# Margin comments on the Charlesby–Pinner relation: what the most-probable distribution does

**The relation.** A negative resist receives a dose $D$, which makes $q=q_0D$ crosslinked units and $p=p_0D$ main-chain scissions per repeat unit. Each crosslink joins two units, so $q$ is twice the number of crosslinks per unit. With $\lambda=p_0/q_0$, sol fraction $s$ and initial number-average chain length $u_n$ (in repeat units),

$$s+\sqrt s=\lambda+\frac{1}{q_0u_nD},\qquad D_{gel}=\frac{1}{q_0u_n(2-\lambda)},\qquad \lambda<2 .$$

The premises are a uniform dose, random and independent events, chains long enough for length to be continuous, and no closed loops in finite clusters. One more premise is examined here: that the initial chain lengths follow the most-probable distribution, with number density $n(u)=e^{-u/u_n}/u_n$.

**Comment 1, on "one crosslinked unit per weight-average chain".** Pick a repeat unit at random. After scission it sits in a fragment of length $L$. It belongs to the sol if no crosslink on that fragment leads to the gel. Such crosslinks occur at density $g=q(1-s)$, so

$$s=\left\langle e^{-q(1-s)L}\right\rangle .$$

The average runs over randomly chosen units, so it is a weight average. The right side is convex in $s$, positive at $s=0$ and equal to 1 at $s=1$. A root below 1 therefore exists if and only if the slope at $s=1$ exceeds 1. The gel point is

$$q\langle L\rangle=1 .$$

The chain in the rule is thus the fragment left by scission, not the initial chain. No initial distribution has been specified so far.

**Comment 2, on the place where the distribution enters.** Let $x$ and $y$ be the distances from the chosen unit to the two ends of its original chain. Their joint density is $n(x+y)/u_n$. For the most-probable distribution this is $e^{-x/u_n}e^{-y/u_n}/u_n^2$, a product: the two arms are independent and exponential. Scission at density $p$ shortens each arm to an exponential one with rate $P=p+1/u_n$. Hence

$$s=\left(\frac{P}{P+q(1-s)}\right)^2 .$$

Take the square root, multiply out and divide by $1-\sqrt s$. This leaves $q(s+\sqrt s)=P$, which is the relation above. Setting $s=1$ gives its gel dose. For another distribution the joint density does not factorise, and this step is lost.

**Comment 3, on the gel dose without that step.** Consider an original chain of length $u$. An arm that reaches the chain end at distance $x$ has mean length $(1-e^{-px})/p$ after scission. Adding both arms and averaging over the position of the unit gives

$$\langle L\rangle_u=\frac2p\left[1-\frac{1-e^{-pu}}{pu}\right]=u-\frac{p\,u^2}{3}+\dots$$

Now average over units in all chains. With $u_w$ the weight average of $u$, and $u_z$ defined so that the weight average of $u^2$ is $u_wu_z$,

$$\langle L\rangle=u_w\left(1-\frac{p\,u_z}{3}+\dots\right).$$

Insert this in $q\langle L\rangle=1$ and solve to first order in $\lambda$:

$$D_{gel}=\frac{1}{q_0u_w}\left[1+\frac{\lambda}{3}\frac{u_z}{u_w}+O(\lambda^2)\right].$$

The most-probable distribution has $u_w=2u_n$ and $u_z/u_w=3/2$, which reproduces the first-order expansion of the original gel dose. At the same $u_w$, the ratio of the two gel doses is

$$\frac{D_{gel}}{D_{gel}^{mp}}=1+\frac{\lambda}{3}\left(\frac{u_z}{u_w}-\frac32\right)+O(\lambda^2),$$

where the superscript marks the most-probable case. This is the first correction. It vanishes without scission, because the gel dose then depends on $u_w$ alone. For chains of equal length it is $-\lambda/6$.

**Comment 4, on the condition $\lambda<2$.** Multiply the gel condition by $\lambda=p/q$ to get $p\langle L\rangle=\lambda$. By the bracket in Comment 3, $p\langle L\rangle$ rises from 0 towards 2 as the dose grows, for every initial distribution with finite $u_w$. A gel dose therefore exists if and only if $0\le\lambda<2$, where $\lambda=0$ is the case $D_{gel}=1/(q_0u_w)$. The distribution shifts the gel dose but leaves this threshold in place.

**Comment 5, on the size for polystyrene.** Take a polystyrene electron-beam resist with a weight-average chain mass of 100000 amu and a repeat-unit mass of 104.15 amu. Then $u_w=$ 960. Dose is counted in incident electrons per nm², so $q_0$ and $p_0$ are areas. The model assumes $q_0=$ 3 × 10⁻⁴ nm² and $p_0=$ 1.2 × 10⁻⁴ nm², hence $\lambda=$ 0.400.

For the chain lengths, assume a Schulz distribution, $n(u)\propto u^{k-1}e^{-ku/u_n}$, with $k=$ 10. It has

$$\frac{u_w}{u_n}=\frac{k+1}{k},\qquad \frac{u_z}{u_w}=\frac{k+2}{k+1},$$

and $k=1$ is the most-probable case. Here $u_w/u_n=$ 1.10 and $u_z/u_w=$ 1.09.

The first correction lowers the gel dose by 5.5%. To include all orders in $\lambda$, average the bracket of Comment 3 over the Schulz distribution and solve

$$\frac{2}{\lambda}\left[1-\frac{1-(1+pu_n/k)^{-k}}{pu_n}\right]=1,\qquad p=p_0D_{gel}.$$

| Model, at the same $u_w$ | Gel dose (electrons per nm²) |
|---|---|
| Most-probable distribution | 4.34 |
| With the first correction | 4.10 |
| Schulz distribution, all orders | 4.08 |

The full reduction is 5.9%.

**Comment 6, on using $u_n$ instead.** The small correction above belongs to a comparison at fixed $u_w$. Suppose instead that the true $u_n$ of the Schulz resist is put into $D_{gel}=1/[q_0u_n(2-\lambda)]$. The formula then returns 2.39 electrons per nm², and the model's gel dose is 1.71 times as large. The formula has silently replaced $u_w$ by $2u_n$.

The same gap appears when a straight line is drawn through high-dose data. With $c=p+g$, the average of $e^{-gL}$ over a chain of length $u$ is

$$\frac{p^2}{c^2}+\frac{2pg}{c^2}\,\frac{1-e^{-cu}}{cu}+\frac{g^2}{c^2}e^{-cu}.$$

The weight average of $1/u$ is $1/u_n$. For a Schulz distribution, the terms with $e^{-cu}$ average to order $(cu_n)^{-k-1}$. For $k\ge1$ and $0<\lambda<2$, the equation for $s$ thus has the same terms through first order in $1/D$ as for $k=1$, and so has its root below 1:

$$s+\sqrt s=\lambda+\frac{1}{q_0u_nD}+O(D^{-2}).$$

The high-dose asymptote therefore yields $\lambda$ and $q_0u_n$ even when the distribution is not most-probable. Extending that asymptote to $s=1$ gives the dose 2.39 electrons per nm² found above, not the gel dose. The gel dose follows from $q\langle L\rangle=1$, which weighs the chains by $u_w$ and, once scission acts, by $u_z$.

Extending the high-dose asymptote to $s=1$ is shown here for the polystyrene resist, as $s+\sqrt s$ against $1/D$ with $k=$ 10, $\lambda=$ 0.400, $u_w=$ 960 and $q_0=$ 3 × 10⁻⁴ nm² held fixed. The Schulz curve follows the asymptote at small $1/D$, then bends upward and reaches 2, where $s=1$, at $1/D=$ 0.245 nm². The straight line reaches 2 only at 0.419 nm², and so gives too low a gel dose.

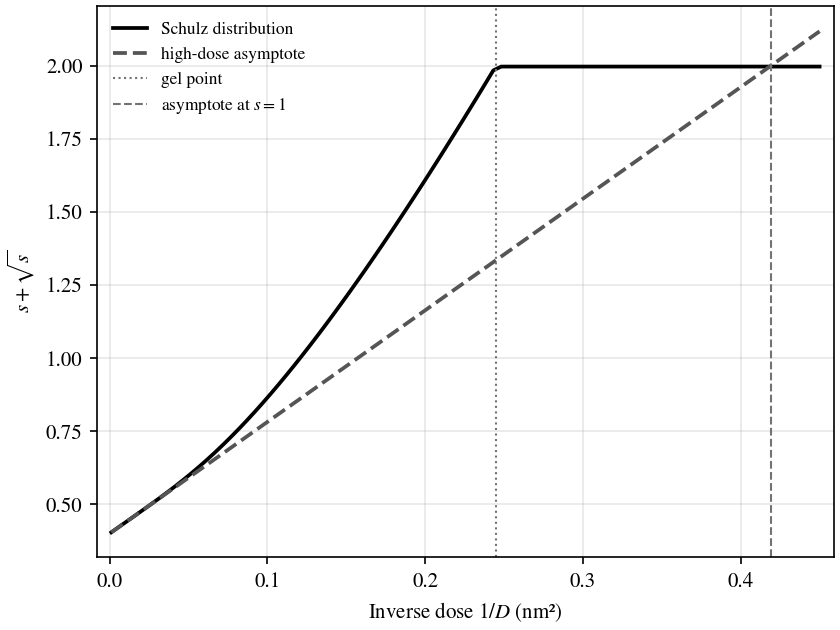

